**Question.** Ozone and TEOS react in the gap between a heated wafer and a parallel plate at a total pressure of 30 Torr. A reactive intermediate forms uniformly in the gas, at rate $G$ per unit volume, and the wafer captures it to grow the film. The model system has a gap $L=$ 5 mm and these assumed parameters:

- diffusivity $D=$ 5 cm²/s
- first-order gas loss rate $k_d=$ 2 s⁻¹
- capture velocity $k_s=$ 20 cm/s
- production rate $G=$ 2 × 10¹⁵ cm⁻³ s⁻¹

Predict the sign and size of the change in film flux $J$ when, starting each time from this state,

1. $G$ is doubled;
2. $L$ is doubled;
3. inert gas raises the total pressure to 60 Torr, with the reactant partial pressures held;
4. $k_s$ is halved;
5. $k_d$ is doubled.

All parameters not named stay fixed. In change 3, take $D\propto 1/p$ and $G$, $k_d$, $k_s$ independent of the inert gas.

## Solution

### The flux

Assume a steady state, uniform temperature, and transport by diffusion along the gap normal alone. Let $x$ run from the wafer ($x=0$) to the plate ($x=L$), which captures nothing. The concentration $n$ obeys

$$D n''-k_d n+G=0,\qquad D n'(0)=k_s n(0),\qquad n'(L)=0.$$

With $\lambda=\sqrt{D/k_d}$, the solution is

$$n(x)=\frac{G}{k_d}\left[1-\frac{\cosh\big((L-x)/\lambda\big)}{\cosh(L/\lambda)+\dfrac{D}{\lambda k_s}\sinh(L/\lambda)}\right].$$

The flux into the wafer, counted positive, is $J=Dn'(0)$:

$$J=\frac{G\lambda\tanh(L/\lambda)}{1+\dfrac{D}{\lambda k_s}\tanh(L/\lambda)}.$$

Put $u=L/\lambda$ and divide the production per unit wafer area, $GL$, by $J$:

$$\frac{GL}{J}=u\coth u+\frac{k_dL}{k_s}.$$

### Prediction by reasoning

Here $\lambda=$ 15.8 mm, which exceeds the gap. For small $u$, $u\coth u=1+u^2/3+O(u^4)$, and $u^2=k_dL^2/D$. Dropping the fourth-order term gives

$$J\approx\frac{GL}{1+k_d\tau},\qquad \tau=\frac{L^2}{3D}+\frac{L}{k_s}.$$

The time $\tau$ has a direct meaning. Without gas loss, the profile is $n_0=GL/k_s+G(Lx-x^2/2)/D$, and its inventory divided by the production is

$$\frac{1}{GL}\int_0^L n_0\,dx=\tau.$$

Thus $\tau$ is the mean time an intermediate needs to reach the wafer and be captured. Its two parts are 16.7 ms for diffusion and 25 ms for capture. Their sum gives $k_d\tau=$ 0.0833, so most intermediates reach the film.

The signs follow from the full expression, because $u\coth u$ increases with $u$:

$$\frac{d}{du}(u\coth u)=\frac{\sinh 2u-2u}{2\sinh^2u}>0.$$

1. **$G$ doubled: $J$ doubles.** The ratio $GL/J$ does not contain $G$.
2. **$L$ doubled: $J$ rises, by less than a factor of 2.** Production doubles, but $GL/J$ also grows. The flux still rises, since $J=G\lambda/[\coth u+D/(\lambda k_s)]$ and $\coth u$ falls with $u$.
3. **Pressure doubled with inert gas: $J$ falls.** $D$ halves, so the diffusion part of $\tau$ doubles.
4. **$k_s$ halved: $J$ falls.** The capture part of $\tau$ doubles. This part is the larger one, so the estimated fall exceeds that of change 3.
5. **$k_d$ doubled: $J$ falls, the most among changes 3 to 5.** The whole product $k_d\tau$ doubles, not one part of it.

For the size, with primes marking the changed state,

$$\frac{J'}{J}\approx\frac{G'L'}{GL}\,\frac{1+k_d\tau}{1+k_d'\tau'}.$$

### Calculation

In the starting state, the full formula gives $J=$ 9.23 × 10¹⁴ cm⁻² s⁻¹, which is 92.3 % of the production. Recomputing $\lambda$ and $J$ for each change gives:

| Change | Sign | $J'/J$, estimate | $J'/J$, full formula |
|---|---:|---:|---:|
| 1. $G$ doubled | + | 2 | 2 |
| 2. $L$ doubled | + | 1.76 | 1.76 |
| 3. Pressure to 60 Torr | − | 0.970 | 0.971 |
| 4. $k_s$ halved | − | 0.956 | 0.956 |
| 5. $k_d$ doubled | − | 0.929 | 0.929 |

The estimates agree with the full formula to within 1 %, and the predicted signs and order are confirmed.

The plot below shows the flux against the gap $L$, from the full formula and from the estimate $GL/(1+k_d\tau)$, beside the production $GL$; $D$, $k_d$, $k_s$ and $G$ keep their starting values of 5 cm²/s, 2 s⁻¹, 20 cm/s and 2 × 10¹⁵ cm⁻³ s⁻¹. The two flux curves nearly coincide at the starting and doubled gaps, where $J$ still rises with production but falls increasingly short of it. For gaps well beyond $\lambda$ the full flux levels off, while the estimate passes through a maximum and turns down.

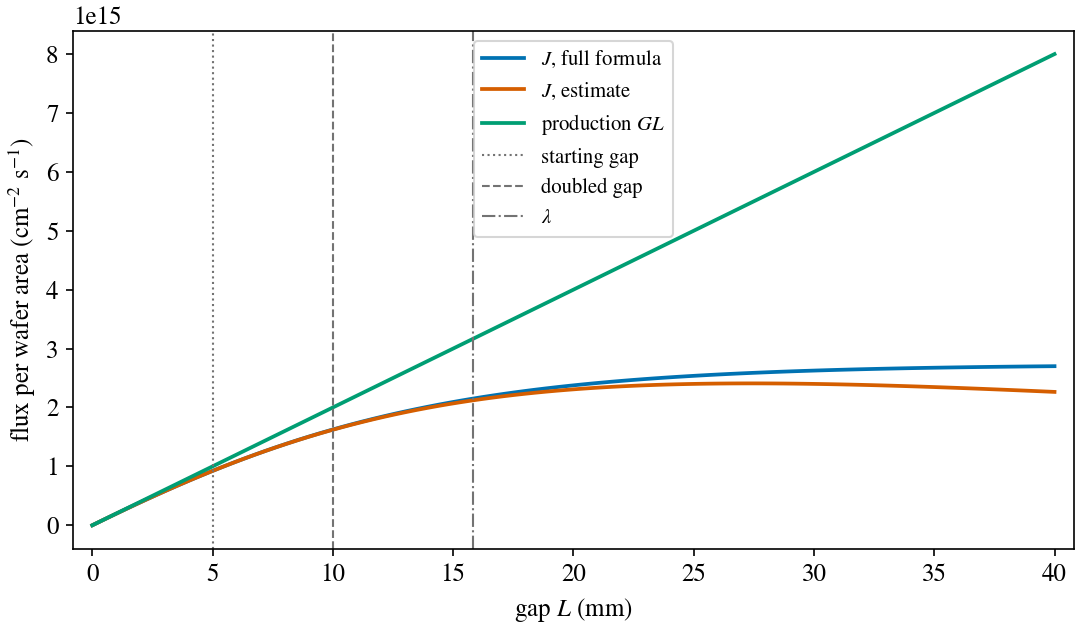

**Answer.** In this model the flux follows production closely and responds weakly to transport, capture and loss. Doubling $G$ raises $J$ by 100 %, and doubling the gap raises it by 76.1 %. Changes 3, 4 and 5 lower it by 2.93 %, 4.41 % and 7.09 %.